Annihilation rate of positronic systems from the contact density: limits and scaling

1. Conventions and results

A slow positron annihilates at a rate proportional to the density of electrons at its own position. Let m be the electron mass, α the fine-structure constant, a₀ = ħ/(mcα) the Bohr radius and Eₕ = α²mc² the Hartree energy. Lengths are measured in a₀, densities in a₀⁻³ and energies in Eₕ unless a unit is written; rates keep their ordinary units.

The number N of electron–positron pairs is the number of electrons times the number of positrons. Let r₊₋ be the separation of one pair and ⟨δ⟩ the expectation value of δ³(r₊₋) in the normalised state. Since particles of one kind are identical, every pair has the same ⟨δ⟩, and the total contact density is ρ = N⟨δ⟩.

Three premises hold throughout.

(a) The particles move nonrelativistically, in an eigenstate of the Schrödinger Hamiltonian with Coulomb forces.
(b) Annihilation is a weak perturbation of that state and turns one pair into two or three photons.
(c) Rates are kept through order α relative to the leading two-photon rate.

Rate formula. If a pair at contact is a spin singlet with probability 1/4, the total annihilation rate is

Γ = KN⟨δ⟩ = Kρ,  K = πα⁴(c/a₀)(1 − κα),  κ = 17/π − 19π/12.  (1)

Here κ = 0.4371 and K = 50.31 ns⁻¹. The factor 1 − κα contains both the radiative correction to two-photon decay and the three-photon rate.

Loose binding. The ion Ps⁻, two electrons and one positron, has N = 2. When one electron is far from a positronium core, the rate tends to the spin average of the rates Γp and Γo of para- and orthopositronium:

Γ → Γp/4 + 3Γo/4 = K/(8π) = 2.00 ns⁻¹.  (2)

The trial function of section 4 gives the free ion a contact density ρ∞ with the rate Γ∞ = Kρ∞ = 2.03 ns⁻¹.

Dense gas. Consider one positron in the ground state of an unpolarised electron gas of density n with a rigid, uniform, neutralising background. Define rₛ by n = 3/(4πrₛ³) and the enhancement factor by γ = ρ/n. To first order in the Coulomb interaction,

Γ = Kn(1 + Crₛ),  C = (3π/4)[4/(9π)]^(1/3) = 1.228.  (3)

Dilute gas. If the positron is bound in a Ps⁻ ion that occupies one spherical cell of the background, the rate at large rₛ is, with its leading correction,

Γ = Γ∞(1 + D/rₛ³).  (4)

The same trial function gives D = 117.

2. Proof of the rate formula

The virtual electron between the photon vertices carries a momentum of order mc, so annihilation takes place within a distance of order ħ/(mc) = αa₀. By premise (a) the wave function varies over much greater lengths, and annihilation is represented by a contact operator. Rotational invariance allows one coefficient for the singlet and one for the triplet. By premise (b) the pairs contribute additively:

Γ = Σ ⟨δ³(r₊₋)[Aₛ P + Aₜ(1 − P)]⟩,  P = 1/4 − s₊·s₋.  (5)

The sum runs over the pairs, and s₊ and s₋ are the spins in units of ħ. Because s₊·s₋ is −3/4 in the singlet and 1/4 in the triplet, P projects on the singlet. Charge conjugation assigns two photons to the singlet and three to the triplet.

The coefficients belong to the pair and not to its surroundings, so they can be read off from positronium. Its Hamiltonian −∇² − 1/r has the ground state e^(−r/2)/√(8π), with energy −1/4 and contact density 1/(8π). Take as known Dirac's two-photon rate with the Harris–Brown correction and the Ore–Powell three-photon rate, both for this state and to the order of premise (c):

Γp = (α⁴c/(2a₀))[1 − (α/π)(5 − π²/4)] = 7.99 ns⁻¹,
Γo = (α⁴c/(2a₀))·4(π² − 9)α/(9π) = 0.0072 ns⁻¹.  (6)

Hence Aₛ = 8πΓp and Aₜ = 8πΓo. With the singlet probability at contact defined as p = Σ⟨δ³(r₊₋)P⟩/ρ, equation (5) becomes

Γ = 8πρ[pΓp + (1 − p)Γo].  (7)

For p = 1/4 the prefactor is πα⁴(c/a₀)ρ, and it is multiplied by

1 − (α/π)(5 − π²/4) + 4(π² − 9)α/(3π) = 1 − α(17/π − 19π/12).

This proves (1). The radiative term lowers the rate by 0.588 per cent and three-photon decay raises it by 0.269 per cent, which leaves a net decrease of 0.319 per cent.

The condition p = 1/4 is met whenever the electrons have total spin zero. The sum of δ³(r₊₋)s₋ over the electrons is a vector under rotations of the electron spins, so its expectation value vanishes in such a state. The term s₊·s₋ then drops out of p, whatever the spatial correlations are.

3. Dimensional analysis and the spin parameter

With ρ restored to ordinary units, (1) reads Γ = πrₑ²cρ(1 − κα), where rₑ = α²a₀ is the classical electron radius. The rate is an area times a speed times a density, and its natural unit can be written in three ways:

α⁴c/a₀ = α⁵mc²/ħ = α³Eₕ/ħ.

In atomic units the Coulomb Hamiltonian of electrons and positrons contains no parameter. The contact density is therefore a pure number for a given state of a free cluster, and a function of rₛ for the gas. The whole dependence of Γ on α lies in K.

The spin parameter p is to be compared with η = Γo/Γp = 9.0 × 10⁻⁴. Equation (7) has the two equivalent forms

Γ = 8πρpΓp[1 + η(1 − p)/p] = 8πρΓo[1 + p(1 − η)/η].

For p ≫ η the first form shows a two-photon rate proportional to p, with a small three-photon correction. For p ≪ η the second shows a three-photon floor, with a correction linear in p. The two channels are equal at p = η/(1 + η). The value p = 1/4 lies far on the two-photon side: the three-photon share is 3η/(1 + 3η) = 0.27 per cent, independent of ρ.

4. The ion Ps⁻ from loose to tight binding

Let r₁ and r₂ be the positions of the electrons relative to the positron, and r₁₂ their separation. With the centre of mass removed,

H = −∇₁² − ∇₂² − ∇₁·∇₂ − 1/r₁ − 1/r₂ + 1/r₁₂.

Take the electrons in a spin singlet, so that p = 1/4, with the symmetric trial function

ψ = [φ(r₁)χ(r₂) + χ(r₁)φ(r₂)]/√(2(1 + S²)),
φ = (a³/π)^(1/2) e^(−ar),  χ = (b³/π)^(1/2) e^(−br).  (8)

The ratio x = b/a, with 0 < x ≤ 1, is the size of the inner orbital divided by that of the outer one. Their overlap is S = 8x^(3/2)/(1 + x)³.

Set r₁ = 0, square, integrate over r₂ and double the result for the two pairs. This gives ρ = [φ(0)² + χ(0)² + 2Sφ(0)χ(0)]/(1 + S²), or

ρ = (a³/π)f(x),  f(x) = [1 + x³ + 16x³/(1 + x)³]/[1 + 64x³/(1 + x)⁶].  (9)

Small x. Through fourth order the numerator of f is 1 + 17x³ − 48x⁴ and the denominator is 1 + 64x³ − 384x⁴, so

f = 1 − 47x³ + 336x⁴ + O(x⁵).

As x → 0 the outer electron leaves, and the inner orbital becomes that of positronium, a = 1/2. Then ρ = 1/(8π) and ⟨δ⟩ = 1/(16π), which proves (2). The two pairs share the contact density of one atom. At fixed a the leading correction is negative, because the change of normalisation outweighs the added density. The cubic term dominates the quartic one for x ≪ 47/336.

Large x. Near the upper end, f = 2 − 3(1 − x) + O((1 − x)²). At x = 1 the two electrons occupy one orbital and each contributes a³/π.

Crossover. With Y = (1 + x)³, equation (9) gives f − 1 = x³(Y² + 16Y − 64)/(Y² + 64x³). The sign changes at Y = 8(√2 − 1), that is at x = 2(√2 − 1)^(1/3) − 1 = 0.491. Below this value the second electron lowers the contact density at fixed a, and above it the second electron raises it.

The variational principle fixes a and x. The term ∇₁·∇₂ has zero expectation value because the orbitals are spherical. The one-electron integrals are

⟨φ|−∇²|φ⟩ = a²,  ⟨φ|1/r|φ⟩ = a,  ⟨φ|r²|φ⟩ = 3/a²,
⟨φ|−∇²|χ⟩ = Sab,  ⟨φ|1/r|χ⟩ = S(a + b)/2,  ⟨φ|r²|χ⟩ = 12S/(a + b)²,

with b in place of a for the diagonal elements of χ. The direct repulsion is ab(a² + 3ab + b²)/(a + b)³ and the exchange repulsion is 5S²(a + b)/16. The energy and size are therefore

E = a²t(x) − av(x),  ⟨r₁² + r₂²⟩ = h(x)/a²,  (10)

t = (1 + x² + 2xS²)/(1 + S²),
v = 1 + x − [x(1 + 3x + x²)/(1 + x)³ + 5S²(1 + x)/16]/(1 + S²),
h = [3 + 3/x² + 24S²/(1 + x)²]/(1 + S²).

The minimum over a lies at a = v/(2t), where E = −v²/(4t). Numerical minimisation over x gives x = 0.2725, a = 0.5196 and E = −0.25665. This is below the positronium energy −1/4, so the ion is bound. The trial binding energy is B = −1/4 − E, or 0.181 eV.

The optimal x exceeds 47/336, so the full function (9) is used. It gives ρ∞ = 0.04029, ⟨δ⟩ = 0.02014 and Γ∞ = 2.03 ns⁻¹, all three being values of the trial function. The ratio to the limit (2) is (2a)³f = 1.013: the contraction of the inner orbital, (2a)³ = 1.12, nearly cancels the factor f = 0.902. The ratio ħΓ∞/B = 7.4 × 10⁻⁶ agrees with premise (b).

5. The dense gas

The kinetic energy per electron scales as rₛ⁻² and the Coulomb energy as rₛ⁻¹, so rₛ is the expansion parameter. Without interaction the positron is at rest and the electrons fill a sphere of radius k_F = (9π/4)^(1/3)/rₛ, with n = k_F³/(3π²). Then ρ = n, and the free-electron rate is

Kn = (12.0 ns⁻¹)/rₛ³.

In a volume Ω the attraction has the matrix element −4π/(Ωq²) for moving an electron from k to k + q while the positron recoils to −q. The term q = 0 cancels against the background. The energy cost is

Δ = (|k + q|² − k²)/2 + q²/2 = q² + k·q,

so the excited state is admixed with amplitude 4π/(Ωq²Δ). The contact operator connects it to the unperturbed state with matrix element 1/Ω. The repulsion between electrons admixes states with two excited electrons, which the contact operator does not connect to the unperturbed state. With a factor 2 for spin and a factor 2 for the two cross terms,

ρ − n = 4 ∫ d³k/(2π)³ ∫ d³q/(2π)³ 4π/[q²(q² + k·q)],  (11)

where the Pauli principle restricts the integral to k < k_F < |k + q|.

Measure the momenta in units of k_F, and let z and k⊥ be the components of k along and across q. The directions of q contribute 4π, and

ρ − n = (k_F²/π⁴)J,  J = ∫ d³k ∫ dq/[q(q + z)].

Put w = (1 − k⊥²)^(1/2). The initial state is occupied for −w < z < w, and the final state is empty for q > w − z. The integral over q is −ln(1 − z/w)/z. With z = wu, the integral over z becomes that of −ln(1 − u)/u from −1 to 1, which is

2(1 + 1/3² + 1/5² + …) = π²/4.

This does not depend on k⊥, so the remaining integral is the area π of the unit disc, and J = π³/4. Division by n gives

γ = 1 + 3π/(4k_F) = 1 + Crₛ,

which proves (3). The rate thus begins as rₛ⁻³, and its first correction is positive and proportional to rₛ⁻².

The Fermi speed is v_F = αk_F c, so the Coulomb correction can be written as (3π/4)αc/v_F. Since κ < 3π/4 and v_F < c, it exceeds the correction κα of (1) throughout the nonrelativistic range.

6. The dilute gas

As rₛ grows, the energies of the gas fall towards zero while the binding energy of Ps⁻ stays fixed. For this regime adopt a cell model. The background is divided into spheres of radius rₛ, each with charge +1 and one localised electron, and these neutral cells do not act on one another. In one cell the ion, also of charge −1, replaces the electron, and its three particles stay inside the sphere.

By Gauss's law an electron at distance d from the centre has the potential energy −3/(2rₛ) + d²/(2rₛ³), and the positron has the opposite energy. Let R be the centre of mass of the ion. The positron is at R − (r₁ + r₂)/3, and the electrons are displaced from it by r₁ and r₂. Apart from a constant, the three potential energies add up to

U = [R²/2 + (2/3)R·(r₁ + r₂) + (2r₁² + 2r₂² − 5r₁·r₂)/9]/rₛ³.  (12)

The first term makes the ion, of mass 3, an oscillator of frequency (3rₛ³)^(−1/2). In its ground state ⟨R²⟩ = (√3/2)rₛ^(3/2), so the amplitude divided by rₛ tends to zero as rₛ^(−1/4). This term leaves ρ unchanged.

The second term is odd in R and first affects ρ in second order. It excites the internal motion, whose excitation energies do not depend on rₛ. Its contribution therefore scales as ⟨R²⟩/rₛ⁶, that is as rₛ^(−9/2).

The third term acts on the internal motion in first order and gives the leading correction, proportional to rₛ⁻³. This proves the form of (4).

For the coefficient use the trial function (8), in which ⟨r₁·r₂⟩ = 0. The third term then has the expectation value W/rₛ³, with W = 2h(x)/(9a²) = 30.2 at the free minimum. Let ∂ be the gradient with respect to (a, x) and M the matrix of second derivatives of E, both taken at that minimum. Minimising E + W/rₛ³ shifts the parameters by −M⁻¹∂W/rₛ³ to first order, so that

D = −(∂ ln ρ)·M⁻¹∂W.  (13)

Equations (9) and (10) give D = 117. Since D is positive, the rate approaches its plateau Γ∞ from above. In terms of the enhancement factor, (4) reads

γ = βrₛ³ + G,  β = 4πρ∞/3 = 0.169,  G = βD = 19.7.  (14)

The enhancement grows as rₛ³ because the contact density stays finite while n vanishes. For the contact density 1/(8π) of a bare positronium core, β would be 1/6.

The perturbation is weak if W/rₛ³ ≪ B. For small x the function h tends to 3/x², so W tends to 2/(3b²). The more extended the outer orbital, the larger the rₛ at which (4) begins to hold.

7. Crossovers in the density

Equating the competing terms gives six values of rₛ, listed in increasing order. The last four rest on the trial function.

(i) The nonrelativistic Fermi speed equals c at rₛ = α(9π/4)^(1/3) = 0.0140.

(ii) The first-order term of (3) equals the free-electron term at rₛ = 1/C = 0.815.

(iii) The free-electron rate Kn equals the plateau Γ∞ at rₛ = β^(−1/3) = 1.81. This is where the two asymptotes, Γ ∝ rₛ⁻³ and Γ constant, intersect.

(iv) The correction in (4) equals the plateau at rₛ = D^(1/3) = 4.89.

(v) The cell radius equals the root-mean-square electron–positron distance of the ion at rₛ = [h/(2a²)]^(1/2) = 8.25.

(vi) The compression energy W/rₛ³ equals the binding energy at rₛ = (W/B)^(1/3) = 16.6.

The premises of (3) require rₛ to lie well above (i) and well below (ii). Those of (4) require it to lie well above (v) and (vi). For the interval between the two regimes, define the interpolation

γ = 1 + βrₛ³ + (G − 1)Crₛ/(G − 1 + Crₛ).  (15)

At small rₛ it reduces to 1 + Crₛ. At large rₛ its last term tends to G − 1, and it reduces to βrₛ³ + G. It thus reproduces the leading term and the first correction of each regime, with no further parameter. Because G > 1, the ratio γ/rₛ³ falls monotonically, and so does the rate Γ = Knγ.

The rate from the interpolation (15) is compared in the figure with the expansions (3) and (4), both continued beyond their ranges of validity, and with the free-electron rate Kn, all as functions of rₛ on logarithmic axes. It follows (3) at small rₛ and joins (4) at large rₛ, where it approaches the trial-function plateau Γ∞ = 2.03 ns⁻¹ from above while Kn continues to fall as rₛ⁻³. At crossover (iii), rₛ = 1.81, where Kn meets the plateau, the interpolated rate lies well above both asymptotes.

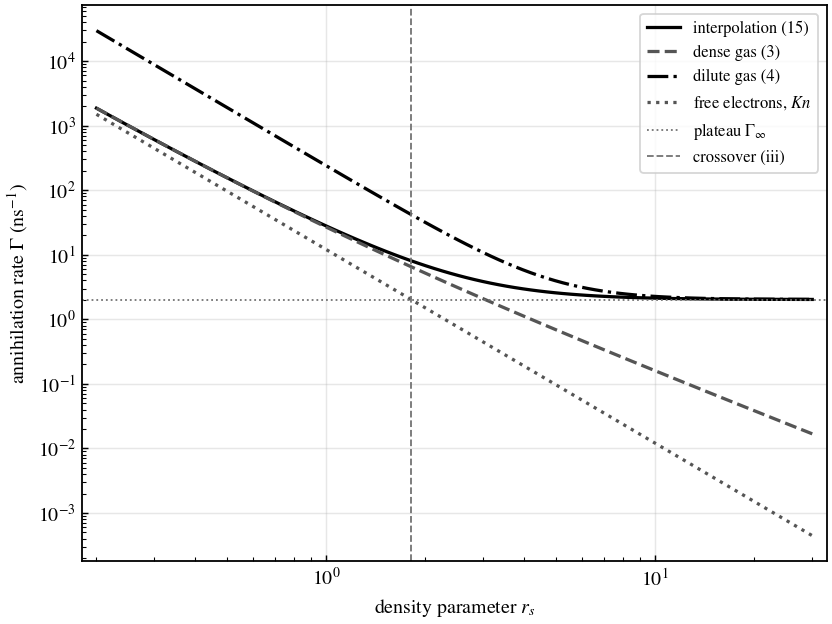

8. A model gas for caesium

As a model for the conduction electrons of caesium metal, take a uniform gas with an assumed rₛ = 5.5. The model has no ion cores, and the following numbers belong to it and not to the metal. Its density is 9.7 × 10²¹ cm⁻³, its Fermi energy is 1.66 eV and v_F/c = 0.0025, so premise (a) is met.

The free-electron rate is 0.0722 ns⁻¹, smaller than the plateau by a factor of 28.1. The assumed rₛ lies above crossovers (i) to (iv) and below (v) and (vi). The gas is therefore on the dilute side of the intersection of the asymptotes, but its cell is smaller than the free ion.

Neither expansion has its premises met here, since Crₛ = 6.75 and W/(Brₛ³) = 27.3 both exceed 1. Evaluated at this density, (3) gives 0.560 ns⁻¹ and (4) gives 3.45 ns⁻¹. The interpolation (15) lies between them, with γ = 34.0, Γ = 2.46 ns⁻¹ and a lifetime 1/Γ of 407 ps. The table sets this case among other densities, with γ and Γ taken from (15).

rₛ | Kn (ns⁻¹) | γ | Γ (ns⁻¹)
0.1 | 1.20 × 10⁴ | 1.12 | 1.35 × 10⁴
0.5 | 96.1 | 1.62 | 155
2 | 1.50 | 4.52 | 6.79
5.5 | 0.0722 | 34.0 | 2.46
10 | 0.0120 | 177 | 2.13
50 | 9.61 × 10⁻⁵ | 2.11 × 10⁴ | 2.03

The local exponent d ln Γ/d ln n runs from 1 in the dense limit to 0 in the dilute limit. For the model gas, (15) gives 0.14, so the rate depends weakly on the density. It exceeds the plateau by 21 per cent, and the excess falls to one tenth at rₛ = 7.5.